\section*{How a reactive acid front in a trim overcoat responds to a change}

\subsection*{The question}

A resist line of width 100 nm contains mobile acid and is covered by a trim overcoat. During a bake of 60 s at 363 K, acid crosses each sidewall and is bound in the overcoat. A reacted layer of thickness $X$ grows outward from the sidewall. One condition is then changed and all others are held:

\begin{enumerate}
\item the bake time $t$, or the acid density $h_L$ in the line, is doubled;
\item the front coefficient $K$ is doubled;
\item the diffusivity $D$ in the reacted overcoat is halved;
\item the density $N$ of acid-binding sites in the overcoat is doubled;
\item the bake temperature is raised by 10 K.
\end{enumerate}

Does $X$ grow or shrink, and by what factor?

\subsection*{Model and conventions}

The sidewall is the plane $x=0$, and $x$ points into the overcoat. The front is sharp and lies at $x=X(t)$, with $X(0)=0$. Concentrations are numbers of acids per volume. Each volume of overcoat binds $N$ acids irreversibly as the front passes, and acid behind the front is free to diffuse. The overcoat is thicker than $X$.

The free acid has concentration $h_0$ at $x=0$ and $h_f$ at the front. The line stays uniform at density $h_L$ and sets $h_0=p\,h_L$, where $p$ is a partition coefficient. The front law is
\begin{equation}
\frac{dX}{dt}=K h_f ,
\label{eq:law}
\end{equation}
so $K$ has the unit nm$^4$/s.

The model system has these assumed parameters: $h_L=$ 0.2 nm$^{-3}$, $p=$ 0.005, $N=$ 0.05 nm$^{-3}$, $D=$ 40 nm$^2$/s and $K=$ 200 nm$^4$/s. They give $h_0=$ 0.0010 nm$^{-3}$. All thicknesses below are results of this model.

\subsection*{Two resistances in series}

Take $h_0\ll N$. The free acid in the reacted layer is then small compared with the bound acid, since their amounts per area are at most $h_0X$ and exactly $NX$. The profile is treated as quasi-steady, hence linear in $x$, and the flux that arrives at the front equals the uptake:
\begin{equation}
D\,\frac{h_0-h_f}{X}=N\frac{dX}{dt}=NKh_f .
\label{eq:balance}
\end{equation}
The same condition supports the quasi-steady profile. The diffusion time $X^2/D$ divided by the front time $X/(dX/dt)$ is $(h_0-h_f)/N$ by \eqref{eq:balance}, which is below $h_0/N$.

Solving \eqref{eq:balance} for $h_f$ and inserting it in \eqref{eq:law} gives
\begin{equation}
\frac{h_0}{dX/dt}=\frac{1}{K}+\frac{NX}{D}.
\label{eq:series}
\end{equation}
The right side is a sum of two resistances. The first belongs to the reaction at the front and is constant. The second belongs to diffusion through the reacted layer and grows with $X$. Multiplication by $dX/dt$ and integration from $X(0)=0$ yield
\begin{equation}
\frac{N X^2}{2D}+\frac{X}{K}=h_0 t .
\label{eq:main}
\end{equation}

With the length $\ell=D/(NK)$ and the time $\tau=\ell/(Kh_0)$, the positive root is
\begin{equation}
X=\ell\left(\sqrt{1+2\theta}-1\right),\qquad
\theta=\frac{t}{\tau}=\frac{NK^2h_0t}{D}.
\label{eq:root}
\end{equation}
For $t\ll\tau$ this becomes $X\simeq Kh_0t$, which is linear growth. For $t\gg\tau$ it becomes $X\simeq\sqrt{2Dh_0t/N}$, which is square-root growth. The two resistances are equal at $X=\ell$, and \eqref{eq:main} puts this moment at $t=3\tau/2$.

In the baseline, $\ell=$ 4 nm and $\tau=$ 20 s. The bake ends at $X_0=$ 6.58 nm.

\subsection*{One number sets the response}

Let $f$ be the share of the front reaction in the total resistance. From \eqref{eq:balance} and \eqref{eq:root},
\begin{equation}
f=\frac{1/K}{1/K+NX/D}=\frac{h_f}{h_0}=\frac{1}{\sqrt{1+2\theta}},\qquad 0<f<1 .
\label{eq:share}
\end{equation}
It starts at 1 and falls as the layer thickens. Differentiating \eqref{eq:main} with respect to each parameter, with the others held, gives the response exponents
\begin{equation}
\begin{aligned}
\frac{\partial\ln X}{\partial\ln t}&=\frac{\partial\ln X}{\partial\ln h_0}=\frac{1+f}{2}, &
\frac{\partial\ln X}{\partial\ln K}&=f,\\
\frac{\partial\ln X}{\partial\ln D}&=\frac{1-f}{2}, &
\frac{\partial\ln X}{\partial\ln N}&=-\frac{1-f}{2}.
\end{aligned}
\label{eq:exps}
\end{equation}
At the end of the baseline bake $f=$ 0.378, so diffusion holds more than half of the resistance.

\subsection*{Prediction by reasoning}

Because $f$ stays between 0 and 1 along the whole path of a change, each exponent stays between its two end values. Every finite change therefore has a bracket that needs no value of $f$.

\textbf{Longer bake or more acid.} Time and source concentration enter \eqref{eq:main} as the product $h_0t$. Doubling either one has the same effect. The layer grows, by a factor between $\sqrt2$ and 2.

\textbf{Faster front.} Doubling $K$ halves the reaction resistance and leaves the diffusion resistance per thickness as it was. The layer grows, by a factor between 1 and 2. The gain is smaller than for a doubled time: by \eqref{eq:main}, doubling $t$ is equivalent to doubling $K$ and $D$ together, and here $D$ stays.

\textbf{Slower diffusion.} Halving $D$ doubles the diffusion resistance alone. The layer shrinks, by a factor between $1/\sqrt2$ and 1.

\textbf{More binding sites.} The answer depends on what is held.
\begin{itemize}
\item If $K$ is held, $N$ enters \eqref{eq:main} through $N/D$ alone. Doubling $N$ then gives the same thickness as halving $D$.
\item If the capture coefficient $\kappa=NK$ is held, the front binds the same number of acids per area and time at a given $h_f$. It then needs twice as many acids for each step forward. Equation \eqref{eq:main} becomes
\begin{equation}
\frac{X^2}{2D}+\frac{X}{\kappa}=\frac{h_0t}{N},
\label{eq:kappa}
\end{equation}
and doubling $N$ acts like halving the bake time. The exponent is $-(1+f)/2$, and the factor lies between $1/2$ and $1/\sqrt2$.
\end{itemize}
The sign is the same in both cases, but the second loss is larger.

\textbf{Hotter bake.} Let $D\propto e^{-E_D/k_BT}$ and $K\propto e^{-E_K/k_BT}$, with assumed activation energies $E_D=$ 1.1 eV and $E_K=$ 0.8 eV, while $N$, $h_L$, $p$ and $t$ are held. Both resistances fall, so the layer grows. The exponents for $K$ and $D$ combine to an apparent activation energy of the thickness,
\begin{equation}
E_X=-\frac{\partial\ln X}{\partial(1/k_BT)}=f\,E_K+(1-f)\,\frac{E_D}{2}.
\label{eq:EX}
\end{equation}
It lies between $E_K$ for linear growth and $E_D/2$ for square-root growth. At the baseline it is 0.644 eV. For the stated temperature step the growth factor must lie between 1.60 and 1.99.

\subsection*{A sharper estimate before the full calculation}

Holding the exponent at its baseline value gives a tangent estimate. For a parameter multiplied by $r$, with exponent $s$, it is $r^{s}$. For the temperature step it is $\exp(E_X\Delta)$, where $\Delta$ is the drop in $1/(k_BT)$.

This estimate is too high for every change in the list. By \eqref{eq:root},
\begin{equation}
\ln X=\ln\ell+\ln\!\left(\sqrt{1+2\theta}-1\right).
\end{equation}
Both $\ln\ell$ and $\ln\theta$ are linear in the logarithms of the parameters, and linear in $1/T$ for the hotter bake. The second term has slope $(1+f)/2$ against $\ln\theta$, and this slope falls as $\theta$ rises. Hence $\ln X$ is concave along each path, and its tangent lies above it wherever $\theta$ has changed.

\subsection*{Calculation}

The changed parameters are inserted in \eqref{eq:root}. The last column is the factor $X/X_0$ that answers the question.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & Bracket & Tangent estimate & $X$ (nm) & $X/X_0$\\
\hline
$t$ or $h_L$ doubled & $\sqrt2$ to $2$ & 1.61 & 10.4 & 1.58\\
$K$ doubled & $1$ to $2$ & 1.30 & 8 & 1.22\\
$D$ halved & $1/\sqrt2$ to $1$ & 0.806 & 5.21 & 0.792\\
$N$ doubled, $K$ held & $1/\sqrt2$ to $1$ & 0.806 & 5.21 & 0.792\\
$N$ doubled, $\kappa$ held & $1/2$ to $1/\sqrt2$ & 0.620 & 4 & 0.608\\
$T$ raised by 10 K & 1.60 to 1.99 & 1.74 & 11.4 & 1.73\\
\hline
\end{tabular}
\end{center}

Each factor has the predicted sign, lies inside its bracket and is below its tangent estimate. The hotter bake also moves the front further toward square-root growth. The reason is that $\theta\propto K^2/D$ rises when $2E_K>E_D$, which holds for the assumed energies. The share $f$ falls from 0.378 to 0.313.

The gain from doubling $K$ fades from nearly 2 to nearly 1 as the front coefficient before the change rises, while the gain from doubling $t$ levels off near $\sqrt2$. The figure shows $X/X_0$ for four of the changes, with $X_0$ recalculated at each starting $K$ and the other starting parameters held at their baseline values, including $t=$ 60 s and $D=$ 40 nm$^2$/s. The two losses start far apart and approach the same factor, $1/\sqrt2$, when diffusion controls the growth.

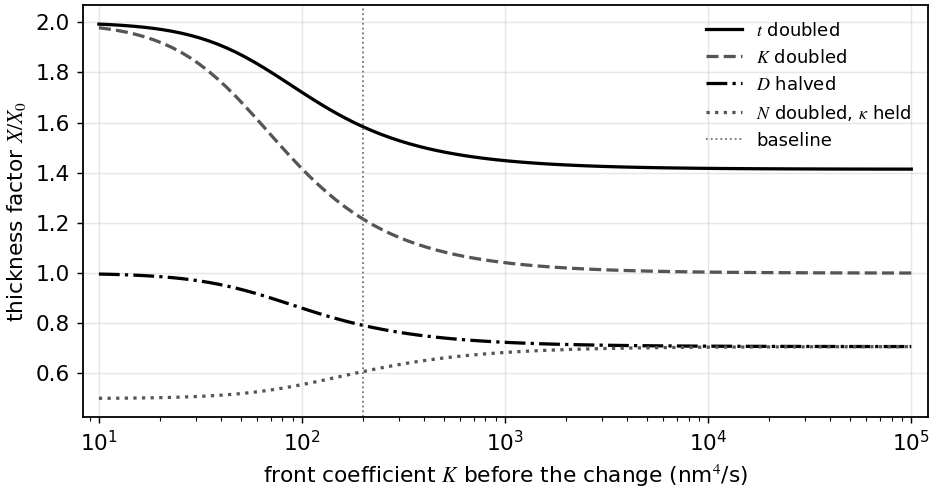

\subsection*{The same question at fixed thickness}

Suppose $N$ is doubled at fixed $K$ and the thickness must remain $X_0$. How long must the bake last?

\emph{Reasoning.} The diffusion term in \eqref{eq:main} doubles and the reaction term stays. The time must rise, by a factor between 1 and 2.

\emph{Calculation.} At the baseline the diffusion term makes up the fraction $(1-f)/(1+f)$ of $h_0t$. Adding this fraction once more gives
\begin{equation}
\frac{t'}{t}=1+\frac{1-f}{1+f}=\frac{2}{1+f}.
\label{eq:time}
\end{equation}
The bake must last 87.1 s instead of 60 s.

\subsection*{Checking the premises}

\textbf{Quasi-steady supply.} The ratio $h_0/N$ is 0.020 in the baseline. It is largest when $h_L$ is doubled, where it reaches 0.040.

\textbf{Constant source.} Each sidewall draws on half the line, which holds $h_Lw/2$ acids per sidewall area if no acid leaves through the top or bottom. The overcoat binds $NX$ per area. Over all rows of the table the bound share is at most 5.7\,\% of the supply, which is the basis for treating $h_0$ as constant.